# Two-state mixing and the hyperbolic avoided crossing

**Conventions.** The states $|1\rangle$ and $|2\rangle$ are orthonormal and span the space in which the Hermitian Hamiltonian acts. With $H_{ij}=\langle i|H|j\rangle$,

$$H=\begin{pmatrix}H_{11}&H_{12}\\ H_{12}^*&H_{22}\end{pmatrix},\qquad H_{12}=Ve^{i\varphi},\qquad V=|H_{12}|.$$

The mean energy and the detuning are

$$\bar E=\tfrac12(H_{11}+H_{22}),\qquad \delta=H_{11}-H_{22}.$$

The basis states and the diagonal elements are called *diabatic*, the eigenstates and eigenvalues *adiabatic*. Take $V>0$ unless stated otherwise. The elementary charge is $e>0$.

## Problem 1. The two levels

Find the eigenvalues of $H$. Show that the coupling pushes the levels apart, bound the shift of each, and find the condition for degeneracy.

**Solution.** The secular equation $\det(H-E)=0$ reads

$$(E-H_{11})(E-H_{22})=V^2. \tag{1}$$

Since $H_{11}=\bar E+\delta/2$ and $H_{22}=\bar E-\delta/2$, the left side equals $(E-\bar E)^2-\delta^2/4$. Hence

$$E_\pm=\frac{H_{11}+H_{22}}{2}\pm\frac12\sqrt{(H_{11}-H_{22})^2+4|H_{12}|^2}. \tag{2}$$

The phase $\varphi$ drops out. The gap is

$$G=E_+-E_-=\sqrt{\delta^2+4{V}^2}. \tag{3}$$

The larger diagonal element is $\bar E+|\delta|/2$ and the smaller is $\bar E-|\delta|/2$. So $E_+$ lies above the larger, and $E_-$ below the smaller, by the same amount

$$S=\frac{G-|\delta|}{2}=\frac{2{V}^2}{G+|\delta|}. \tag{4}$$

The last denominator equals $2{V}$ at $\delta=0$ and grows with $|\delta|$. Therefore $0<S\le V$, with the largest shift at zero detuning.

Now admit $V=0$. By (3), $G^2$ is a sum of squares, so the levels coincide if and only if $\delta=0$ and $H_{12}=0$ together. These are two real conditions for real $H_{12}$ and three for complex $H_{12}$. Tuning $\delta$ through zero at nonzero coupling produces no crossing.

## Problem 2. The mixing angle

Find the eigenvectors and the weight $w$ of $|1\rangle$ in the lower state. For an observable $A$ that is diagonal in the diabatic basis, with eigenvalues $a_1$ and $a_2$, find the mean value in the lower state and the transition element.

**Solution.** By (3), $(\delta/G)^2+(2{V}/G)^2=1$. Define $\theta$ by

$$\cos2\theta=\frac{\delta}{G},\qquad \sin2\theta=\frac{2{V}}{G},\qquad 0<\theta<\frac\pi2 .$$

For $\delta\ne0$ this gives

$$\tan2\theta=\frac{2|H_{12}|}{H_{11}-H_{22}}, \tag{5}$$

with $2\theta$ in the first quadrant for $\delta>0$ and in the second for $\delta<0$. The Hamiltonian becomes

$$H=\bar E+\frac G2\begin{pmatrix}\cos2\theta&e^{i\varphi}\sin2\theta\\ e^{-i\varphi}\sin2\theta&-\cos2\theta\end{pmatrix}.$$

Use the identities $\cos2\theta\cos\theta+\sin2\theta\sin\theta=\cos\theta$ and $\sin2\theta\cos\theta-\cos2\theta\sin\theta=\sin\theta$. They show that the matrix has eigenvalues $+1$ and $-1$ on the orthonormal vectors

$$|+\rangle=\cos\theta\,|1\rangle+e^{-i\varphi}\sin\theta\,|2\rangle,\qquad |-\rangle=-e^{i\varphi}\sin\theta\,|1\rangle+\cos\theta\,|2\rangle .$$

The weight of $|1\rangle$ in the lower state is

$$w=\sin^2\theta=\frac12\left(1-\frac{\delta}{G}\right). \tag{6}$$

Differentiating (2) gives $\partial E_-/\partial H_{11}=w$, as the Hellmann–Feynman theorem requires for a non-degenerate level. Three cases follow from (6):

- $\delta/V\to-\infty$: $\theta\to\pi/2$, and the lower state is $|1\rangle$ up to a phase.
- $\delta=0$: $\theta=\pi/4$, and the weights are equal for any $V>0$.
- $\delta/V\to+\infty$: $\theta\to0$, and the lower state is $|2\rangle$.

The two adiabatic states thus exchange character as the detuning changes sign. Inserting the eigenvectors into $A=a_1|1\rangle\langle1|+a_2|2\rangle\langle2|$ and using $\sin\theta\cos\theta=V/G$ gives

$$\langle-|A|-\rangle=wa_1+(1-w)a_2,\qquad |\langle+|A|-\rangle|=|a_1-a_2|\,\frac VG . \tag{7}$$

## Problem 3. The non-degenerate series

Let $\delta\ne0$. Expand in powers of $V$ the level $E_1$ that tends to $H_{11}$ as $V\to0$. Find the error of the first correction.

**Solution.** The level is $E_+$ for $\delta>0$ and $E_-$ for $\delta<0$. With $u=V/|\delta|$, both cases are contained in

$$E_1=\bar E+\frac\delta2\sqrt{1+4u^2}=H_{11}+\frac\delta2\left(\sqrt{1+4u^2}-1\right).$$

The binomial series of the square root gives

$$E_1-H_{11}=\delta\sum_{n=1}^\infty(-1)^{n-1}c_n u^{2n},\qquad c_n=\frac1n\binom{2n-2}{n-1}. \tag{8}$$

The first coefficients are $1,1,2,5$, so

$$E_1=H_{11}+\frac{V^2}{\delta}-\frac{V^4}{\delta^3}+\frac{2{V}^6}{\delta^5}-\frac{5{V}^8}{\delta^7}+\dots$$

The first correction, $|H_{12}|^2/(H_{11}-H_{22})$, is the second-order Rayleigh–Schrödinger shift with the diagonal of $H$ as unperturbed Hamiltonian. The trace is independent of $V$, so the other level moves from $H_{22}$ by the opposite amount.

For the error, put $E_1-H_{11}=S\operatorname{sgn}\delta$ into (1). This gives $S(S+|\delta|)=V^2$, or

$$\frac{V^2}{|\delta|}-S=\frac{S^2}{|\delta|}. \tag{9}$$

The second-order term therefore overestimates the size of the shift. Its relative excess is $S/|\delta|$, which is less than $u^2$ because $S<V^2/|\delta|$. For $|\delta|<V$ the second-order term exceeds even the bound $S\le V$ of Problem 1.

## Problem 4. Where the series converges

Find all $\delta$ and $V$ for which (8) converges, including the boundary. Identify the singularity that sets the limit.

**Solution.** From the definition, $c_{n+1}/c_n=2(2n-1)/(n+1)$. The magnitudes $t_n=c_nu^{2n}$ of successive terms then have the ratio

$$\frac{t_{n+1}}{t_n}=\frac{2n-1}{2n+2}\,4u^2\;\longrightarrow\;4u^2\qquad(n\to\infty).$$

By the ratio test the series converges for $u<1/2$. For $u>1/2$ the terms grow without bound and it diverges.

At $u=1/2$ the ratio test is silent. Put $b_n=4^{-n}\binom{2n}{n}$, so that $b_0=1$ and $b_n=b_{n-1}(2n-1)/(2n)$. Then

$$t_n=\frac{c_n}{4^n}=\frac{b_{n-1}}{4n}=\frac{b_{n-1}-b_n}{2}.$$

The sum of the first $N$ magnitudes telescopes to $(1-b_N)/2<1/2$. The series converges absolutely on the boundary, and by Abel's theorem its sum is the closed form. Hence (8) converges if and only if

$$|H_{11}-H_{22}|\ge2|H_{12}|. \tag{10}$$

To locate the singularity, multiply both off-diagonal elements by a complex number $\lambda$. The root becomes $\sqrt{1+4\lambda^2u^2}$. It has branch points at

$$\lambda=\pm\,i\,\frac{|\delta|}{2{V}},$$

where the two eigenvalues merge. The radius of convergence in $\lambda$ is $|\delta|/2{V}$, and (10) says that the physical value $\lambda=1$ lies in the closed disc. The limit is set by a degeneracy at imaginary coupling, although the levels stay apart for every real $\lambda$.

The table gives partial sums of $(E_1-H_{11})/\delta$ inside, on and outside the boundary.

| $u$ | 1 term | 3 terms | 10 terms | closed form |
|---|---|---|---|---|
| 1/4 | 0.0625 | 0.0591 | 0.0590 | 0.0590 |
| 1/2 | 0.2500 | 0.2188 | 0.2050 | 0.2071 |
| 1 | 1.000 | 2.000 | −3760 | 0.6180 |

## Problem 5. The hyperbola

Let the diabatic energies depend linearly on a real parameter $x$,

$$H_{11}=E_c+s_1x,\qquad H_{22}=E_c+s_2x,$$

with the states labelled so that $s=s_1-s_2>0$. Let $H_{12}$ be constant. Find the shape of the adiabatic curves, the minimum gap, and the width of the region in which the states exchange character.

**Solution.** Equation (1) becomes

$$(E-E_c-s_1x)(E-E_c-s_2x)=V^2 .$$

The product of two independent linear forms in $x$ and $E-E_c$ is a nonzero constant. This is a hyperbola in the $(x,E)$ plane, with the diabatic lines as asymptotes and $E_\pm(x)$ as its two branches.

The detuning is $\delta=sx$. Define the half-width $\ell=2{V}/s$. Then

$$E_\pm=E_c+\frac{s_1+s_2}{2}\,x\pm V\sqrt{1+\frac{x^2}{\ell^2}},\qquad G=2{V}\sqrt{1+\frac{x^2}{\ell^2}}. \tag{11}$$

The gap is smallest at the diabatic crossing $x=0$:

$$G_{\min}=2|H_{12}|.$$

By (3), this value needs no linearity: it holds for any $\delta(x)$ that passes through zero while $|H_{12}|$ stays constant. The curvatures of the branches (11) at the crossing are

$$E_\pm''(0)=\pm\frac{V}{\ell^2}=\pm\frac{s^2}{4{V}}. \tag{12}$$

At fixed slopes, a weaker coupling gives a smaller gap and a sharper bend.

The mixing angle obeys $\cot2\theta=x/\ell$. Differentiating this relation, and inserting $\delta=sx$ in (6), gives

$$\frac{d\theta}{dx}=-\frac{\ell}{2(x^2+\ell^2)},\qquad w=\frac12\left(1-\frac{x}{\sqrt{x^2+\ell^2}}\right).$$

The rate of rotation is a Lorentzian of half-width $\ell$. Its integral over all $x$ is $-\pi/2$, and half of that accumulates between $-\ell$ and $\ell$. Across this interval $w$ falls from $\tfrac12(1+1/\sqrt2)$ to $\tfrac12(1-1/\sqrt2)$, that is, from 0.854 to 0.146. At its ends the gap is $\sqrt2\,G_{\min}$. By (10), its interior $|x|<\ell$ is also the region where the non-degenerate series fails.

## Problem 6. A coupling that varies

Keep $\delta=sx$, but let the coupling be real and linear, $H_{12}=V_0+vx$ with $V_0>0$. Find the position and size of the minimum gap.

**Solution.** Insert the coupling in (3) and complete the square:

$$G^2=s^2x^2+4(V_0+vx)^2=(s^2+4v^2)(x-x_m)^2+G_m^2,$$

$$x_m=-\frac{4{V}_0v}{s^2+4v^2},\qquad G_m=\frac{2{V}_0}{\sqrt{1+4v^2/s^2}}. \tag{13}$$

The graph of $G(x)$ is again a branch of a hyperbola. For $v\ne0$ its minimum moves from the diabatic crossing toward weaker coupling, and $G_m<2{V}_0$. Equal mixing still occurs at $x=0$, where the gap is $2{V}_0$. The point of closest approach and the point of equal mixing coincide when $v=0$.

## Problem 7. A semiconductor double well in a gate field

One electron occupies two tunnel-coupled wells. Keep one state per well, both of energy zero without field and coupling. Take the position $z$ to be diagonal, with value $+d/2$ in $|1\rangle$ and $-d/2$ in $|2\rangle$. The model has an assumed spacing $d$ = 10 nm and an assumed field-independent coupling $V$ = 2 meV. A gate applies a uniform field $\mathcal E$ along $z$.

Find the minimum gap, the dipole moment of the lower state, and the field that puts nine tenths of the probability into one well.

**Solution.** The electron has charge $-e$ and potential energy $e\mathcal Ez$, so $H_{11}=-H_{22}=e\mathcal Ed/2$. This is Problem 5 with $x=\mathcal E$ and $s=ed$. The minimum gap is $2{V}$ = 4 meV, at zero field. The half-width is the field $\mathcal E_0=2{V}/(ed)$ = 4000 V/cm, and the series in the tunnel coupling converges for $|\mathcal E|\ge\mathcal E_0$.

Apply (7) to the dipole operator $-ez$:

$$p=\frac{ed}{2}(1-2w)=\frac{ed}{2}\,\frac{\mathcal E}{\sqrt{\mathcal E^2+\mathcal E_0^2}}.$$

The dipole saturates at $\pm ed/2$. Its slope at zero field is the polarisability $e^2d^2/(4{V})$, which equals $-E_-''(0)$ from (12).

Nine tenths of the probability lie in well 2 when $w=1/10$. Then $\delta/G=4/5$, so $\delta/2{V}=4/3$ and $\mathcal E=\tfrac43\mathcal E_0$ = 5330 V/cm.

## Problem 8. The ionic–covalent crossing of NaCl

Model the NaCl molecule, with nuclei fixed at distance $R$, by two orthonormal electronic states of the same symmetry. State $|1\rangle$ is ionic, $\mathrm{Na^+Cl^-}$, with the ions treated as point charges. State $|2\rangle$ is covalent, $\mathrm{Na+Cl}$, with a flat potential curve that defines the zero of energy:

$$H_{11}=\Delta-\frac KR,\qquad H_{22}=0,\qquad K=\frac{e^2}{4\pi\varepsilon_0}.$$

Here $\Delta$ is the energy needed to move an electron from Na to Cl at infinite separation. Take an assumed $\Delta$ = 1.5 eV and an assumed constant coupling $V$ = 10 meV, over an assumed range of $R$ from 6 Å to 14 Å. All numbers that follow belong to this model.

Find the adiabatic curves, the crossing distance, the minimum gap and the interval in which the non-degenerate series fails. Bound the departure of the gap from the hyperbola (11).

**Solution.** The diabatic curves cross at $R_c=K/\Delta$. With $K$ = 14.40 eV Å this is $R_c$ = 9.60 Å. The detuning and the adiabatic curves are

$$\delta=\Delta\left(1-\frac{R_c}{R}\right),\qquad E_\pm(R)=\frac\delta2\pm\frac12\sqrt{\delta^2+4{V}^2}.$$

For $R<R_c$ the detuning is negative and the lower state is mainly ionic. For $R>R_c$ it is mainly covalent. The coupling is constant, so the gap is smallest at $R_c$, where $E_\pm=\pm V$ and $G_{\min}=2{V}$ = 20 meV.

The slope of the detuning at the crossing is $s=K/R_c^2=\Delta/R_c$ = 0.156 eV/Å. Define $\eta=2{V}/\Delta$ = 0.0133. The half-width of Problem 5 is then $\ell=\eta R_c$ = 0.128 Å.

By (10) the series fails where $|1-R_c/R|<\eta$. Since $\eta<1$, this is the interval

$$R_a<R<R_b,\qquad R_a=\frac{R_c}{1+\eta},\qquad R_b=\frac{R_c}{1-\eta},$$

with $R_a$ = 9.47 Å and $R_b$ = 9.73 Å.

The ionic and covalent curves cross at $R_c$, while the adiabatic curves $E_\pm(R)$, drawn for $\Delta$ = 1.5 eV and $V$ = 10 meV, bend away from each other and come no closer than 20 meV. The lower one follows the ionic curve at short distance and the covalent curve at long distance, and the upper one does the reverse. Most of the bending occurs between the marked distances $R_a$ and $R_b$, where the non-degenerate series fails.

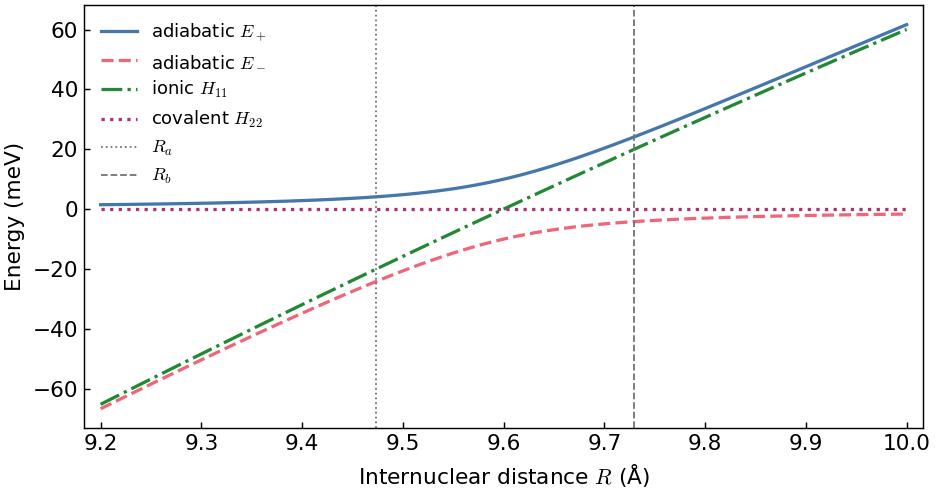

To compare with the hyperbola, put $x=R-R_c$. Then

$$\delta=\frac{sx}{1+x/R_c},\qquad \delta-sx=-\frac{sx^2}{R}.$$

Let $G_h=\sqrt{s^2x^2+4{V}^2}$ be the gap (11). From (3), $|\partial G/\partial\delta|<1$, so

$$|G-G_h|\le|\delta-sx|=s|x|\,\frac{|x|}{R}\le G_h\,\frac{|x|}{R}.$$

For $|x|\le\ell$ the relative departure is at most $\ell/(R_c-\ell)=\eta/(1-\eta)$, which is 1.35 %.

## Problem 9. Ionic character and dipole moment

In the model of Problem 8, assume that the dipole moment along the axis is diagonal in the diabatic basis, with value $eR$ in the ionic state and zero in the covalent state. Follow the lower state through the crossing, and compare its shift with the second-order value.

**Solution.** The ionic weight is $w$ of (6). By (7), the dipole moment of the lower state and the transition dipole are

$$\mu=eRw=\frac{eR}{2}\left(1-\frac\delta G\right),\qquad \mu_{+-}=\frac{eRV}{G}.$$

The lower curve is $E_-=\min(\delta,0)-S$, with $S$ from (4). Dipole moments are given in debye (D).

| $R$ (Å) | $\delta$ (meV) | $S$ (meV) | $V^2/\lvert\delta\rvert$ (meV) | $w$ | $\mu$ (D) |
|---|---|---|---|---|---|
| 7 | −557 | 0.1794 | 0.1795 | 0.9997 | 33.6 |
| 9.4 | −31.9 | 2.877 | 3.137 | 0.9235 | 41.7 |
| 9.55 | −7.82 | 6.828 | 12.79 | 0.6820 | 31.3 |
| $R_c$ | 0 | 10 | undefined | 1/2 | 23.1 |
| 9.8 | 30.6 | 2.974 | 3.263 | 0.0813 | 3.83 |
| 12 | 300 | 0.3329 | 0.3333 | 0.0011 | 0.0638 |

The first two and the last two rows lie outside the interval from $R_a$ to $R_b$, so the series converges there. By (9), the second-order term is too large by 0.0322 % at 7 Å and by 9.03 % at 9.4 Å. At 9.55 Å the series diverges, and its first term already exceeds the bound $V$ on the true shift.

At $R_a$ and $R_b$ the detuning is $-2{V}$ and $+2{V}$, so $w$ takes the two values found in Problem 5. The dipole moment falls from 38.8 D to 6.84 D while the distance grows by 0.256 Å: along the lower curve the electron returns from Cl to Na. At $R_c$ the permanent and transition dipoles are equal, both being $eR_c/2$ = 23.1 D.

## Problem 10. NaCl with a decaying coupling

Replace the constant coupling of Problem 8 by

$$V(R)=V_c\,e^{-\kappa(R-R_c)},$$

with $V_c$ = 10 meV and an assumed decay constant $\kappa$ = 1 Å$^{-1}$. Keep $\ell$, $\eta$, $R_a$ and $R_b$ at their values for $V_c$. Find the minimum gap, first with $\delta$ and $V$ linearised at $R_c$, then without linearisation.

**Solution.** Linearising gives Problem 6 with $V_0=V_c$ and $v=-\kappa V_c$. In terms of $q=\kappa\ell$ = 0.128, equation (13) reads

$$x_m=\frac{q\ell}{1+q^2},\qquad G_m=\frac{2{V}_c}{\sqrt{1+q^2}}.$$

The values are $x_m$ = 0.0161 Å and $G_m$ = 19.838 meV.

Without linearisation, put $y=(R-R_c)/\ell$. Then $\delta=2{V}_c\,y/(1+\eta y)$, and (3) gives

$$f(y)\equiv\left(\frac{G}{2{V}_c}\right)^2=\frac{y^2}{(1+\eta y)^2}+e^{-2qy}.$$

At $R_c$ the gap is $2{V}_c$, and everywhere $G>|\delta|$. The minimum must therefore lie where $|\delta|<2{V}_c$, between $R_a$ and $R_b$. There $y<1/(1-\eta)$, and since $\eta<1/3$, also $2\eta y<1$. Hence

$$f''(y)=\frac{2(1-2\eta y)}{(1+\eta y)^4}+4q^2e^{-2qy}>0$$

throughout the interval. The minimum is the single root there of $f'=0$, that is, of

$$\frac{y}{(1+\eta y)^3}=q\,e^{-2qy}.$$

Numerical solution gives $y$ = 0.1246. The curves approach most closely at $R-R_c$ = 0.0159 Å, on the side of weaker coupling, with a gap of 19.840 meV. This is 0.80 % below $2{V}_c$. By (6) the ionic weight of the lower state at that distance is 0.437; equal mixing remains at $R_c$, where the gap is $2|H_{12}(R_c)|=2{V}_c$.